\section*{Question}

\textbf{How does an extended source damp the defocused image of a grating?}

A line grating of pitch $p$ is projected by a lens of numerical aperture $\mathrm{NA}$ with light of wavelength $\lambda$, and I look at the image a distance $z$ from focus. The source is a uniformly bright disc whose image fills a fraction $\sigma$ of the pupil radius. Defocus changes the phases of the diffracted plane waves and leaves their amplitudes alone. How can it then weaken the interference term between orders 0 and 1, and by what factor? I would like a derivation with its conditions, and numbers for $p = 1200$ nm, i-line light taken as monochromatic at $\lambda = 365$ nm, $\mathrm{NA} = 0.5$, $\sigma = 0.3$ and $z = 1000$ nm.

\section*{Answer}

For each source point, defocus moves the fringe of orders 0 and 1 sideways without weakening it. The displacement depends on the source point, so the sum of the fringes from all source points has a smaller amplitude. In the paraxial regime, with both orders passing the pupil for every source point, the interference term is multiplied by
\begin{equation*}
\exp\!\left(-\frac{i\pi\lambda z}{p^2}\right)\frac{2J_1(u)}{u},
\qquad u=\frac{2\pi\sigma\,\mathrm{NA}\,z}{p},
\end{equation*}
where $J_1$ is the Bessel function of the first kind of order 1. The premises and the derivation follow.

\subsection*{1. Premises and conventions}

The light is a monochromatic scalar wave with time factor $e^{-i\omega t}$. The image space has refractive index 1, and $k=2\pi/\lambda$. The coordinate $z$ is measured from the plane conjugate to the mask and is positive in the direction in which the light travels. The transverse position is $\mathbf r=(x,y)$, and the grating lines run along $y$. A plane wave is labelled by its transverse direction cosines $\boldsymbol\alpha$, so that its transverse wave vector is $k\boldsymbol\alpha$. All lengths and directions, including those at the mask, are referred to the image side, which removes the magnification from the formulas.

\begin{enumerate}
\item[(P1)] \emph{Thin periodic mask.} The mask multiplies the incident field by
\begin{equation}
t(x)=\sum_m c_m\,e^{2\pi i m x/p},
\label{eq:mask}
\end{equation}
with coefficients $c_m$ that do not depend on the direction of illumination.

\item[(P2)] \emph{Aberration-free lens.} The lens multiplies each plane wave by the pupil function $P(\boldsymbol\alpha)$, which is 1 for $|\boldsymbol\alpha|\le\mathrm{NA}$ and 0 otherwise, with $\mathrm{NA}<1$.

\item[(P3)] \emph{Uniform incoherent disc source.} Each source point illuminates the mask with a plane wave $e^{ik\mathbf s\cdot\mathbf r}$ (K\"ohler illumination). The directions $\mathbf s$ fill the centred disc
\begin{equation}
|\mathbf s|\le S,\qquad S=\sigma\,\mathrm{NA},\qquad 0<\sigma<1,
\label{eq:source}
\end{equation}
with uniform weight. Different source points are mutually incoherent, so their intensities add. The total is normalised so that a clear mask gives intensity 1.

\item[(P4)] \emph{Full capture.} Orders 0 and 1 pass the pupil for every source point.

\item[(P5)] \emph{Paraxial propagation.} In the propagation phase, $\sqrt{1-|\boldsymbol\alpha|^2}$ is replaced by $1-|\boldsymbol\alpha|^2/2$.
\end{enumerate}

\subsection*{2. The field from one source point}

Multiplying the incident wave by \eqref{eq:mask} gives the field behind the mask,
\begin{equation}
t(x)\,e^{ik\mathbf s\cdot\mathbf r}=\sum_m c_m\,e^{ik\boldsymbol\alpha_m\cdot\mathbf r},
\qquad
\boldsymbol\alpha_m=(s_x+mg,\;s_y),\qquad g=\frac{\lambda}{p}.
\label{eq:orders}
\end{equation}
Order $m$ is therefore a plane wave whose direction is that of the source point, displaced by $mg$ along $x$. As $\mathbf s$ runs over the source, $\boldsymbol\alpha_m$ runs over a disc of radius $S$ centred at $(mg,0)$. The point of this disc farthest from the axis lies at the distance $|m|g+S$, so order $m$ passes for every source point if and only if $|m|g+S\le\mathrm{NA}$. Order 0 meets this condition because $\sigma<1$, and (P4) becomes
\begin{equation}
g+S\le\mathrm{NA},
\qquad\text{that is,}\qquad
p\ge\frac{\lambda}{(1-\sigma)\,\mathrm{NA}}.
\label{eq:capture}
\end{equation}
The condition depends on $|m|$, so order $-1$ is then fully captured as well.

In the image space each plane wave obeys the Helmholtz equation $(\nabla^2+k^2)U=0$. For a wave travelling towards positive $z$ this fixes the axial wave number at $k\sqrt{1-|\boldsymbol\alpha_m|^2}$. With (P2), the field in the plane $z$ is
\begin{equation}
U(\mathbf r,z;\mathbf s)=\sum_m c_m\,P(\boldsymbol\alpha_m)\,
e^{ik\boldsymbol\alpha_m\cdot\mathbf r}\,e^{i\varphi_m},
\qquad
\varphi_m=kz\sqrt{1-|\boldsymbol\alpha_m|^2}.
\label{eq:field}
\end{equation}
The pupil leaves finitely many terms in this sum. Each has $|\boldsymbol\alpha_m|\le\mathrm{NA}<1$, so its $\varphi_m$ is real and defocus does not change its modulus.

\subsection*{3. Adding the intensities}

By (P3) the image intensity is the average of $|U|^2$ over the source disc,
\begin{equation}
I(x,z)=\frac{1}{\pi S^2}\int_{|\mathbf s|\le S}|U(\mathbf r,z;\mathbf s)|^2\,d^2s .
\label{eq:abbe}
\end{equation}
In the product of order $m$ with the complex conjugate of order $n$, the common factor $e^{ik\mathbf s\cdot\mathbf r}$ cancels, since $k(\boldsymbol\alpha_m-\boldsymbol\alpha_n)\cdot\mathbf r=2\pi(m-n)x/p$. The dependence on position is thus the same for all source points and can be taken outside the integral:
\begin{equation}
I(x,z)=\sum_{m,n}c_m c_n^{*}\,T_{mn}(z)\,e^{2\pi i(m-n)x/p},
\label{eq:image}
\end{equation}
\begin{equation}
T_{mn}(z)=\frac{1}{\pi S^2}\int_{|\mathbf s|\le S}
P(\boldsymbol\alpha_m)\,P(\boldsymbol\alpha_n)\,e^{i(\varphi_m-\varphi_n)}\,d^2s .
\label{eq:tcc}
\end{equation}
The $T_{mn}$ are called transmission cross coefficients. Exchanging the indexes gives $T_{nm}=T_{mn}^{*}$, which makes $I$ real. The interference term of orders 0 and 1 is
\begin{equation}
I_{10}(x,z)=c_1c_0^{*}\,T_{10}(z)\,e^{2\pi i x/p}+\text{complex conjugate},
\label{eq:term}
\end{equation}
and it has period $p$. Under (P4) both pupil factors in $T_{10}$ equal 1 over the whole source, so $T_{10}(0)=1$. Hence $T_{10}(z)$ is itself the factor by which defocus multiplies the coefficient of $e^{2\pi ix/p}$ in this term.

\subsection*{4. The paraxial phase difference}

Premise (P5) gives $\varphi_m=kz-(\pi z/\lambda)|\boldsymbol\alpha_m|^2$. The term $kz$ is common to all orders and drops out of differences. From \eqref{eq:orders},
\begin{equation}
|\boldsymbol\alpha_m|^2-|\boldsymbol\alpha_n|^2
=(s_x+mg)^2-(s_x+ng)^2
=(m^2-n^2)g^2+2(m-n)g\,s_x .
\label{eq:squares}
\end{equation}
Both $s_x^2$ and $s_y^2$ have cancelled. Multiplying by $-\pi z/\lambda$ and inserting $g=\lambda/p$ yields
\begin{equation}
\varphi_m-\varphi_n=-(m^2-n^2)\,\Phi-(m-n)\,u\,\frac{s_x}{S},
\label{eq:phase}
\end{equation}
with the two dimensionless measures of defocus
\begin{equation}
\Phi=\frac{\pi\lambda z}{p^2},
\qquad
u=\frac{2\pi S z}{p}=\frac{2\pi\sigma\,\mathrm{NA}\,z}{p}.
\label{eq:defs}
\end{equation}
The first term of \eqref{eq:phase} is the same for every source point and comes out of the integral \eqref{eq:tcc}. The second is linear in $s_x$ and has to be averaged over the disc.

\subsection*{5. The average over the disc}

Put $\mathbf s=S\rho\,(\cos\theta,\sin\theta)$, so that $d^2s=S^2\rho\,d\rho\,d\theta$. The average needed is
\begin{equation}
D(v)=\frac{1}{\pi S^2}\int_{|\mathbf s|\le S}e^{-ivs_x/S}\,d^2s
=\frac1\pi\int_0^1\rho\,d\rho\int_0^{2\pi}e^{-iv\rho\cos\theta}\,d\theta ,
\label{eq:Ddef}
\end{equation}
at $v=(m-n)u$. The power series of the exponential converges uniformly on the disc, so it may be integrated term by term. Odd powers of $\cos\theta$ integrate to zero. For even powers, expand $\cos^{2j}\theta=4^{-j}(e^{i\theta}+e^{-i\theta})^{2j}$ by the binomial theorem; every term except the constant one integrates to zero, which leaves
\begin{equation}
\int_0^{2\pi}\cos^{2j}\theta\,d\theta=2\pi\,\frac{(2j)!}{4^j\,(j!)^2}.
\end{equation}
The factor $(2j)!$ cancels the one in the exponential series, and $(-i)^{2j}=(-1)^j$. The angular integral is therefore
\begin{equation}
\int_0^{2\pi}e^{-iv\rho\cos\theta}\,d\theta
=2\pi\sum_{j=0}^{\infty}\frac{(-1)^j}{(j!)^2}\left(\frac{v\rho}{2}\right)^{2j}
=2\pi J_0(v\rho).
\end{equation}
The radial integral of each term is $\int_0^1\rho^{2j+1}\,d\rho=1/[2(j+1)]$, so
\begin{equation}
D(v)=\sum_{j=0}^{\infty}\frac{(-1)^j}{j!\,(j+1)!}\left(\frac v2\right)^{2j}
=\frac{2J_1(v)}{v}
=1-\frac{v^2}{8}+\frac{v^4}{192}-\cdots .
\label{eq:D}
\end{equation}
The middle equality is the defining series $J_1(v)=\sum_j(-1)^j(v/2)^{2j+1}/[j!\,(j+1)!]$ divided by $v/2$. The function $D$ is real and even, with $D(0)=1$.

Combining \eqref{eq:tcc}, \eqref{eq:phase} and \eqref{eq:D} gives, for any two orders that are both fully captured,
\begin{equation}
T_{mn}(z)=e^{-i(m^2-n^2)\Phi}\,D\big((m-n)u\big).
\label{eq:general}
\end{equation}
For $m=1$ and $n=0$ this is the required factor:
\begin{equation}
\boxed{\;T_{10}(z)=\exp\!\left(-\frac{i\pi\lambda z}{p^2}\right)\frac{2J_1(u)}{u},
\qquad u=\frac{2\pi\sigma\,\mathrm{NA}\,z}{p}\;}
\label{eq:result}
\end{equation}
It holds under (P1) to (P5), with (P4) expressed by \eqref{eq:capture}. Reversing the sign of $z$ turns it into its complex conjugate.

\subsection*{6. What the two factors mean}

By \eqref{eq:phase}, the fringe made by a single source point is proportional to
\begin{equation}
\exp\!\left[\frac{2\pi i}{p}\,(x-\Delta x)\right],
\qquad
\Delta x=\frac{\lambda z}{2p}+z\,s_x .
\label{eq:shift}
\end{equation}
This is the in-focus fringe displaced by $\Delta x$. The mean displacement over the source is $\lambda z/(2p)$, and it produces the phase factor in \eqref{eq:result}. Around that mean the displacements spread over $\pm S|z|$, and $|u|$ is this half-width expressed as a fringe phase. For $u\ne0$, $D(u)$ is an average of unit phasors that are not all equal, so $|D(u)|<1$ by the triangle inequality. That is the damping. It disappears for $\sigma\to0$, where the spread shrinks to zero.

The damping factor is also a degree of coherence. Averaging $e^{ik\mathbf s\cdot\mathbf r}$ at one point of the mask times its conjugate at a second point, a distance $d$ away along $x$, gives $D(kSd)$ by \eqref{eq:Ddef}. Paraxial rays of orders 0 and 1 that meet in the plane $z$ differ in slope by $g$, so they cross the focal plane a distance $d=\lambda|z|/p$ apart. For this distance $kSd=|u|$. Thus $D(u)$ is the degree of coherence of the illumination between the two mask points conjugate to those crossings.

\subsection*{7. The complete image of a symmetric grating}

Orders 0 and $-1$ also interfere at period $p$, so the observed harmonic contains more than \eqref{eq:term}. As a model mask, take opaque lines and clear spaces with an assumed clear fraction of 0.5 of the pitch, so that lines and spaces have equal width, and centre a space at $x=0$. Its coefficients are
\begin{equation}
c_m=\frac1p\int_{-p/4}^{p/4}e^{-2\pi imx/p}\,dx,
\qquad
c_0=\frac12,\quad c_{\pm1}=\frac1\pi,\quad c_{\pm2}=0 .
\label{eq:coeffs}
\end{equation}
The second orders carry no light, wherever they fall in the pupil. Since $|\boldsymbol\alpha_m|\ge|m|g-S$, all orders with $|m|\ge3$ are blocked for every source point when $3g-S>\mathrm{NA}$. Together with \eqref{eq:capture}, this gives, for $\sigma<1/2$, a range of pitches in which the image is formed by orders $0$ and $\pm1$, all fully captured:
\begin{equation}
\frac{\lambda}{(1-\sigma)\,\mathrm{NA}}\le p<\frac{3\lambda}{(1+\sigma)\,\mathrm{NA}} .
\label{eq:window}
\end{equation}
For these orders \eqref{eq:general} gives $T_{mm}=1$ and
\begin{equation}
T_{10}=e^{-i\Phi}D(u),\qquad T_{0,-1}=e^{+i\Phi}D(u),\qquad T_{1,-1}=D(2u).
\end{equation}
In \eqref{eq:image} the coefficient of $e^{2\pi ix/p}$ is then $c_0c_1(T_{10}+T_{0,-1})=2c_0c_1D(u)\cos\Phi$, and that of $e^{4\pi ix/p}$ is $c_1^2D(2u)$. Adding the conjugate terms and the three diagonal terms gives
\begin{equation}
I(x,z)=A_0+A_1\cos\frac{2\pi x}{p}+A_2\cos\frac{4\pi x}{p},
\label{eq:three}
\end{equation}
\begin{equation}
A_0=\frac14+\frac{2}{\pi^2},\qquad
A_1=\frac{2}{\pi}\,D(u)\cos\Phi,\qquad
A_2=\frac{2}{\pi^2}\,D(2u).
\label{eq:amps}
\end{equation}
The two fringes of period $p$ move in opposite directions, so their phase factors combine into the real factor $\cos\Phi$. This factor reduces $A_1$ even for a point source. The mean $A_0$ is independent of defocus, and $A_2$ is damped through the source size alone.

The two factors in $A_1$ first vanish at
\begin{equation}
|z|=z_\Phi=\frac{p^2}{2\lambda}
\qquad\text{and}\qquad
|z|=z_D=\frac{u_1\,p}{2\pi S},
\label{eq:zeros}
\end{equation}
where $u_1=3.832$ is the first positive zero of $J_1$. Their ratio is $z_D/z_\Phi=u_1g/(\pi S)$. In the range \eqref{eq:window} we have $3g-S>\mathrm{NA}\ge g+S$, hence $g>S$. Since also $u_1>\pi$, the first zero of $A_1$ in this range is that of the cosine.

\subsection*{8. A bound on the paraxial step}

Let $\tilde T_{10}$ be the integral \eqref{eq:tcc} with the square roots of \eqref{eq:field} kept, so that it rests on (P1) to (P4). With $\gamma_m=\sqrt{1-|\boldsymbol\alpha_m|^2}$, the phase difference is
\begin{equation}
kz(\gamma_1-\gamma_0)=-kz\,\frac{|\boldsymbol\alpha_1|^2-|\boldsymbol\alpha_0|^2}{\gamma_0+\gamma_1}.
\end{equation}
Premise (P5) amounts to replacing the denominator by 2. By \eqref{eq:squares}, the phase left out is
\begin{equation}
\varepsilon(\mathbf s)=-kz\,g\,(g+2s_x)\left[\frac{1}{\gamma_0+\gamma_1}-\frac12\right].
\end{equation}
The bracket is non-negative and grows with $|\boldsymbol\alpha_0|$ and $|\boldsymbol\alpha_1|$. These two moduli and $|g+2s_x|$ all take their largest values at $\mathbf s=(S,0)$, so
\begin{equation}
|\varepsilon|\le\varepsilon_{\max}
=k|z|\,g\,(g+2S)\left[\frac{1}{\sqrt{1-S^2}+\sqrt{1-(g+S)^2}}-\frac12\right].
\label{eq:bound}
\end{equation}
Because $|e^{i\varepsilon}-1|\le|\varepsilon|$, the two integrands differ by at most $\varepsilon_{\max}$ at every source point. Their averages therefore obey $|\tilde T_{10}-T_{10}|\le\varepsilon_{\max}$.

\subsection*{9. Numerical illustration}

Take $p=1200$ nm, $\lambda=365$ nm, $\mathrm{NA}=0.5$, $\sigma=0.3$ and $z=1000$ nm. Then $g=0.304$ and $S=0.150$, so $g+S=0.454$ is below $\mathrm{NA}$ and the capture condition \eqref{eq:capture} is met. Equations \eqref{eq:defs} and \eqref{eq:D} give
\begin{equation}
\Phi=0.796\ \text{rad},\qquad u=0.785,\qquad D(u)=0.925,
\end{equation}
and the factor \eqref{eq:result} is
\begin{equation}
T_{10}=0.925\,\exp(-0.796\,i).
\end{equation}
The fringe of orders 0 and 1 is displaced by 152 nm on average. The displacements from individual source points spread over $\pm 150$ nm around this mean, which lowers the fringe amplitude by 7.5\%.

The bound \eqref{eq:bound} is $\varepsilon_{\max}=0.10$. Numerical integration of \eqref{eq:tcc} with the square roots kept gives $\tilde T_{10}=0.916\,\exp(-0.825\,i)$, so that $|\tilde T_{10}-T_{10}|=0.028$, within the bound.

For the assumed mask with equal lines and spaces, the range \eqref{eq:window} runs from 1043 nm to 1685 nm and contains the given pitch. Here $2g-S=0.458$ is below $\mathrm{NA}$, so the second-order directions enter the pupil for part of the source, and the three-beam form \eqref{eq:three} relies on $c_{\pm2}=0$. With $\cos\Phi=0.699$ and $D(2u)=0.722$, the amplitudes \eqref{eq:amps} of this model are:

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $A_0$ & $A_1$ & $A_2$ \\
\hline
In focus & 0.453 & 0.637 & 0.203 \\
$z=1000$ nm, $\sigma\to0$ & 0.453 & 0.445 & 0.203 \\
$z=1000$ nm, $\sigma=0.3$ & 0.453 & 0.412 & 0.146 \\
\hline
\end{tabular}
\end{center}

The paraxial zeros \eqref{eq:zeros} lie at $z_\Phi=1973$ nm and $z_D=4879$ nm, both beyond the given defocus, so the harmonic at the grating pitch keeps its sign. Its amplitude is 0.647 of the in-focus value: a factor 0.699 from the opposite displacements of the two fringes, times a factor 0.925 from the extended source.

The harmonic at the grating pitch first changes sign at $z_\Phi=1973$ nm, where the source factor $D(u)$ is still 0.73. The figure shows the paraxial factors $D(u)$ and $\cos\Phi$ and their product $A_1(z)/A_1(0)$ against defocus, for $p=1200$ nm, $\lambda=365$ nm, $\mathrm{NA}=0.5$ and $\sigma=0.3$. With a point source the reversed fringe returns to full strength at $2z_\Phi$, whereas the extended source keeps it weak and makes it vanish again at $z_D=4879$ nm.

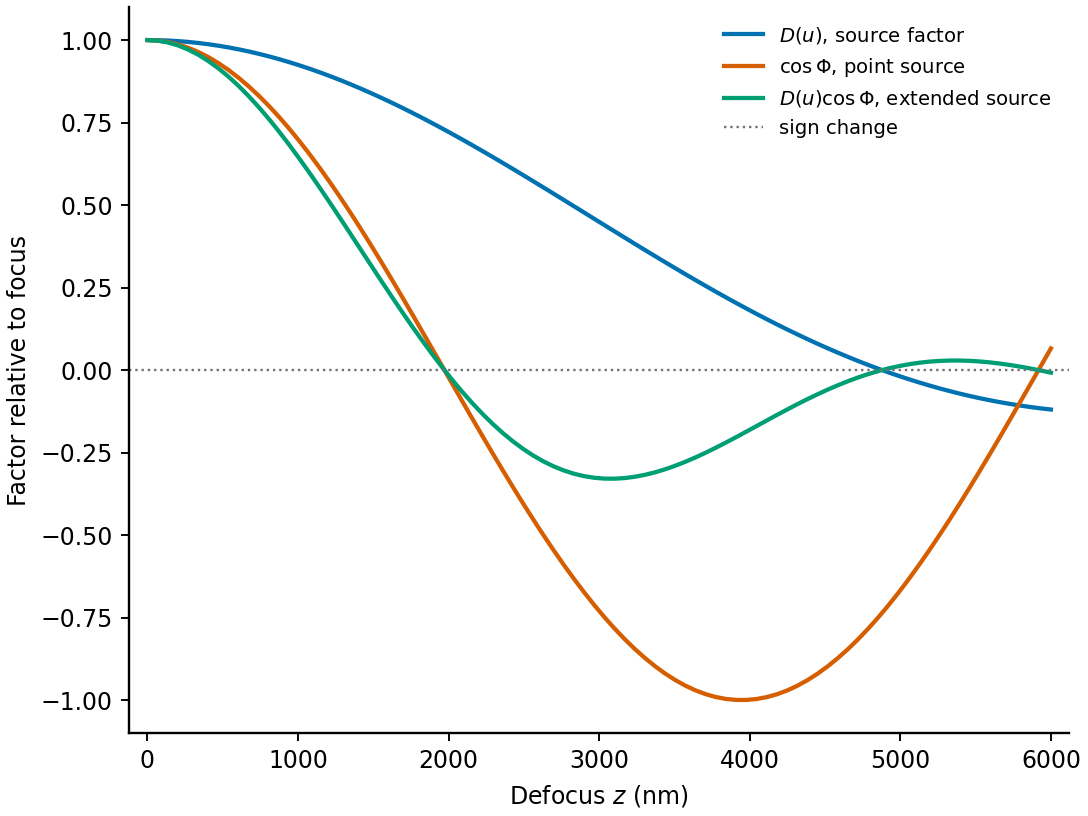

